# How the tunnelling gap of an $E\otimes e$ defect responds

**Lecturer:** Take a model defect of symmetry $C_{3v}$ in a semiconductor. An orbital doublet $E$, with spin left out, couples to one vibrational pair $e$ with coordinates $(\rho\cos\varphi,\rho\sin\varphi)$, effective mass $M$ and force constant $K=M\omega^2$. With Pauli matrices in a real electronic basis and a coupling $k>0$,

$$H=-\frac{\hbar^2}{2M}\nabla^2+\tfrac12K\rho^2+k\rho W,\qquad W=\sigma_z\cos\varphi+\sigma_x\sin\varphi .$$

We shall add three wells along $\varphi$. How does the gap $\Delta=\varepsilon_A-\varepsilon_E$ between the lowest vibronic singlet and doublet respond to a heavier isotope, a stronger coupling, a higher barrier, or the loss of the orbital degeneracy? The order of these two levels follows from a half-integer angular momentum.

**Student:** Without spin? A single-valued wavefunction has integer angular momentum.

**Lecturer:** In units of $\hbar$, $L=-i\partial_\varphi$ has integer eigenvalues, but it is not conserved: $[L,W]=-i\partial_\varphi W$. Since $[\sigma_y/2,W]=+i\partial_\varphi W$, the sum

$$J=L+\tfrac12\sigma_y$$

commutes with $H$, and its eigenvalues are $j=\pm\frac12,\pm\frac32,\dots$

The eigenvalues $\pm1$ of $W$ give two sheets, $\frac12K\rho^2\pm k\rho$, that meet in a cone. The lower one has a circular trough of radius $\rho_0=k/K$ and depth $E_{JT}=\frac12k^2/K$. Its real electronic state is

$$u(\varphi)=\begin{pmatrix}-\sin(\varphi/2)\\ \cos(\varphi/2)\end{pmatrix},\qquad u(\varphi+2\pi)=-u(\varphi).$$

For the product $\chi(\varphi)u(\varphi)$ to be single-valued, the nuclear factor $\chi$ must be antiperiodic. Because $Ju=0$, the choice $\chi=e^{ij\varphi}$ gives the eigenvalue $j$.

**Student:** I can multiply $u$ by $e^{i\varphi/2}$, and the sign change is gone.

**Lecturer:** Then the nuclear factor is $e^{im\varphi}$ with integer $m$, but the derivative acts on your phase too, so $j=m+\frac12$ enters the energy as before. Assume $E_{JT}\gg\hbar\omega$, keep the lower sheet, and write $\Psi=\rho^{-1/2}f(\rho)e^{ij\varphi}u$. Projected on $u$, the operator $-\partial_\varphi^2$ gives $j^2+\frac14$, and the factor $\rho^{-1/2}$ contributes $-\frac14$. The centrifugal energy is therefore $\frac12\hbar^2j^2/(M\rho^2)$. Fixing $\rho=\rho_0$ gives, up to a constant,

$$\varepsilon_j=Bj^2,\qquad B=\frac{\hbar^2}{2M\rho_0^2}=\frac{(\hbar K)^2}{2Mk^2}. \tag{1}$$

Without wells, the first gap is $2B$.

## Three wells

**Student:** Wells break the circular symmetry, so $j$ means nothing once you add them.

**Lecturer:** It survives modulo 3. Add a potential with barrier $V_b$ that is the same for both electronic states. Keep $\rho=\rho_0$, on the premise that the angular motion is slower than the radial one. This defines the ring model,

$$H_{\rm ring}=-B\,\partial_\varphi^2+V(\varphi),\qquad V=\tfrac12V_b(1-\cos3\varphi). \tag{2}$$

The operator $R=e^{-2\pi iJ/3}$, which shifts $\chi$ by $2\pi/3$, is still conserved. Since $R^3=-1$, it generates a group of order six, the vibronic double group of the threefold rotations, and $\chi$ carries its double-valued representations.

**Student:** But three threefold rotations of a spinless defect must give $+1$.

**Lecturer:** They do, because the rotation of the whole defect is $C_3=-R$. It turns the mode by $2\pi/3$ and the electronic pair by $-2\pi/3$, and its eigenvalue is $-e^{-2\pi ij/3}$. For $j=\pm\frac12$ this is $e^{\pm2\pi i/3}$: a doublet $E$. For $j=\pm\frac32$ it is 1: two singlets, which the wells split. Call the lower one $A$.

For deep wells, keep one state per well and a hopping element $-t$ with $t>0$. Antiperiodicity reverses one of the three bonds:

$$H_3=\begin{pmatrix}0&-t&t\\-t&0&-t\\t&-t&0\end{pmatrix},\qquad \varepsilon=-2t\cos\frac{2\pi j}{3}.$$

The doublet lies at $-t$ and the singlet at $2t$, so $\Delta=3t$.

**Student:** A ground state should be nodeless and nondegenerate. Surely some barrier height puts the singlet lowest.

**Lecturer:** A real antiperiodic function has to have a node. Moreover, $\chi$ is a Bloch function with phase $\kappa=2\pi j/3$ per well. By the oscillation theorem for one-dimensional periodic potentials, the lowest band rises strictly from $\kappa=0$ to $\kappa=\pi$. The doublet has $|\kappa|=\pi/3$ and the singlet $\kappa=\pi$, so $\Delta>0$ for every finite barrier in the ring model.

The size is governed by the tunnelling action,

$$S=\int_0^{2\pi/3}\sqrt{V/B}\;d\varphi=\frac43\sqrt{\frac{V_b}{B}} .$$

In the variable $3\varphi/2$, (2) gives Mathieu's equation with energy unit $9B/4$ and parameter of magnitude $q=V_b/9B=S^2/16$. For large $q$, its lowest band has the known width $32\sqrt{2/\pi}\,q^{3/4}e^{-4\sqrt q}$ in that unit. Equating this width to $4t$ gives

$$\Delta\simeq\frac{27}{4}\sqrt{\frac2\pi}\;B\,S^{3/2}e^{-S}. \tag{3}$$

With primes marking changed values, the response is

$$\frac{\Delta'}{\Delta}\simeq\frac{B'}{B}\left(\frac{S'}{S}\right)^{3/2}e^{S-S'}, \tag{4}$$

and the logarithmic slopes are

$$\frac{\partial\ln\Delta}{\partial\ln B}\simeq\frac14+\frac S2,\qquad \frac{\partial\ln\Delta}{\partial\ln V_b}\simeq\frac34-\frac S2 .$$

## Predictions

**Lecturer:** Assume the model parameters $M$ = 28 amu, $\hbar\omega$ = 40 meV, $E_{JT}$ = 400 meV and $V_b$ = 20 meV. All the following numbers belong to this model. We get $\rho_0$ = 0.273 Å, $B$ = 1 meV and $S$ = 5.96. The harmonic angular quantum in a well, $3\sqrt{BV_b}$ = 13.4 meV, is below $\hbar\omega$. Equation (3) gives a gap of 0.202 meV.

**Student:** First the isotope. Raise $M$ to 30 amu at fixed $K$, $k$ and $V_b$. By (1) the gap should fall by 6.7 percent.

**Lecturer:** That is the answer without wells. With wells, $S$ also grows as $\sqrt M$, so the fall is steeper: the logarithmic slope with respect to $M$ is −3.23 instead of $-1$. Equation (4) predicts a fall of 20 percent.

**Student:** A stronger coupling, though, should push the levels apart.

**Lecturer:** It pushes the two sheets apart, but both our levels are on the lower sheet. There it enlarges the trough and lengthens the tunnelling path: $B\propto k^{-2}$ and $S\propto k$. Multiply $k$ by 1.1 at fixed $M$, $K$ and $V_b$, and the gap should fall by 47 percent.

**Student:** Why should the barrier stay fixed? If it comes from a term in $\rho^3\cos3\varphi$, it grows as $\rho_0^3$.

**Lecturer:** Under that premise $S\propto k^{5/2}$, and the same change of $k$ lowers the gap by 76 percent.

**Student:** Then double $V_b$ alone. The prefactor in (3) increases.

**Lecturer:** The exponential outweighs it for $S>\frac32$, where the slope with respect to $V_b$ is negative. Here $B$ stays fixed and $S$ is multiplied by $\sqrt2$, so the predicted fall is 86 percent.

**Student:** What would change the sign?

**Lecturer:** The boundary condition. Replace the orbital doublet by a nondegenerate, totally symmetric state, keeping $B$ and $V$. Now $\chi$ is periodic and all three bonds are $-t$. The singlet has $\kappa=0$ and energy $-2t$, while the doublet has $\kappa=\pm2\pi/3$ and energy $t$. Thus $\Delta'=-3t$: for deep wells the gap keeps its size and reverses its sign.

## Calculation

**Student:** All those sizes assume deep wells. Is our $S$ large enough?

**Lecturer:** Test it by diagonalising (2) in the basis $e^{ij\varphi}$, with $j=j_0+3n$ and $|n|\le8$. The diagonal elements are $Bj^2+V_b/2$, and neighbouring $n$ are coupled by $-V_b/4$. Take the lowest eigenvalue with $j_0=\frac12$ for $E$ and with $j_0=\frac32$ for $A$. In the periodic case use $j_0=1$ and $j_0=0$, respectively. The unchanged model gives $\Delta$ = 0.171 meV, and the changes give:

| Change | Predicted $\Delta'/\Delta$ | Calculated $\Delta'/\Delta$ | Calculated $\Delta'$ (meV) |
|---|---|---|---|
| $M$ raised to 30 amu | 0.797 | 0.802 | 0.137 |
| $k$ times 1.1, $V_b$ fixed | 0.525 | 0.533 | 0.0910 |
| $k$ times 1.1, $V_b\propto\rho_0^3$ | 0.238 | 0.246 | 0.0420 |
| $V_b$ doubled | 0.142 | 0.150 | 0.0255 |
| Periodic $\chi$ | $-1$ | −0.968 | −0.165 |

**Student:** So (3) overestimates the unchanged gap by 18 percent.

**Lecturer:** Yes, and that error partly cancels in the ratios: each predicted ratio is within a tenth of its calculated value. The first four changes shrink the gap and leave the doublet lowest. The fifth removes the sign change of the electronic state and puts the singlet below the doublet.

Compare the diagonalised gap with the deep-well estimate (3) and with the reversed gap $-\Delta'$ for periodic $\chi$, plotted against $V_b$ at fixed $B$ = 1 meV, with the unchanged model marked at 20 meV. For high barriers the three curves fall together, with (3) slightly above the other two. As the wells vanish, (3) fails and the two boundary conditions give different sizes: $\Delta$ tends to $2B$, while $-\Delta'$ tends to $B$.

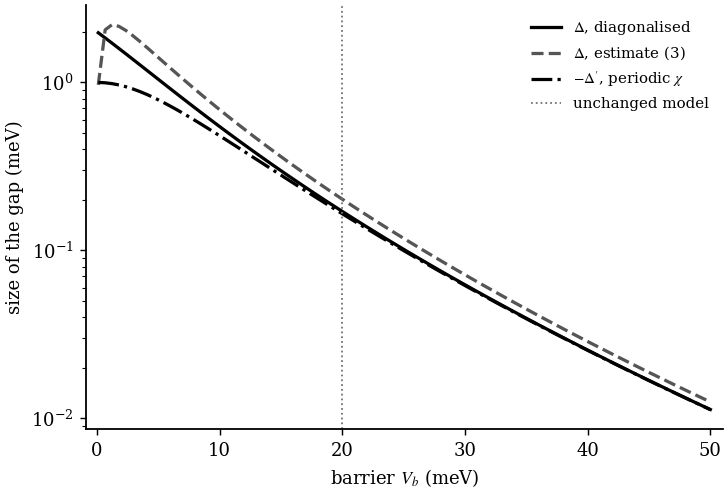

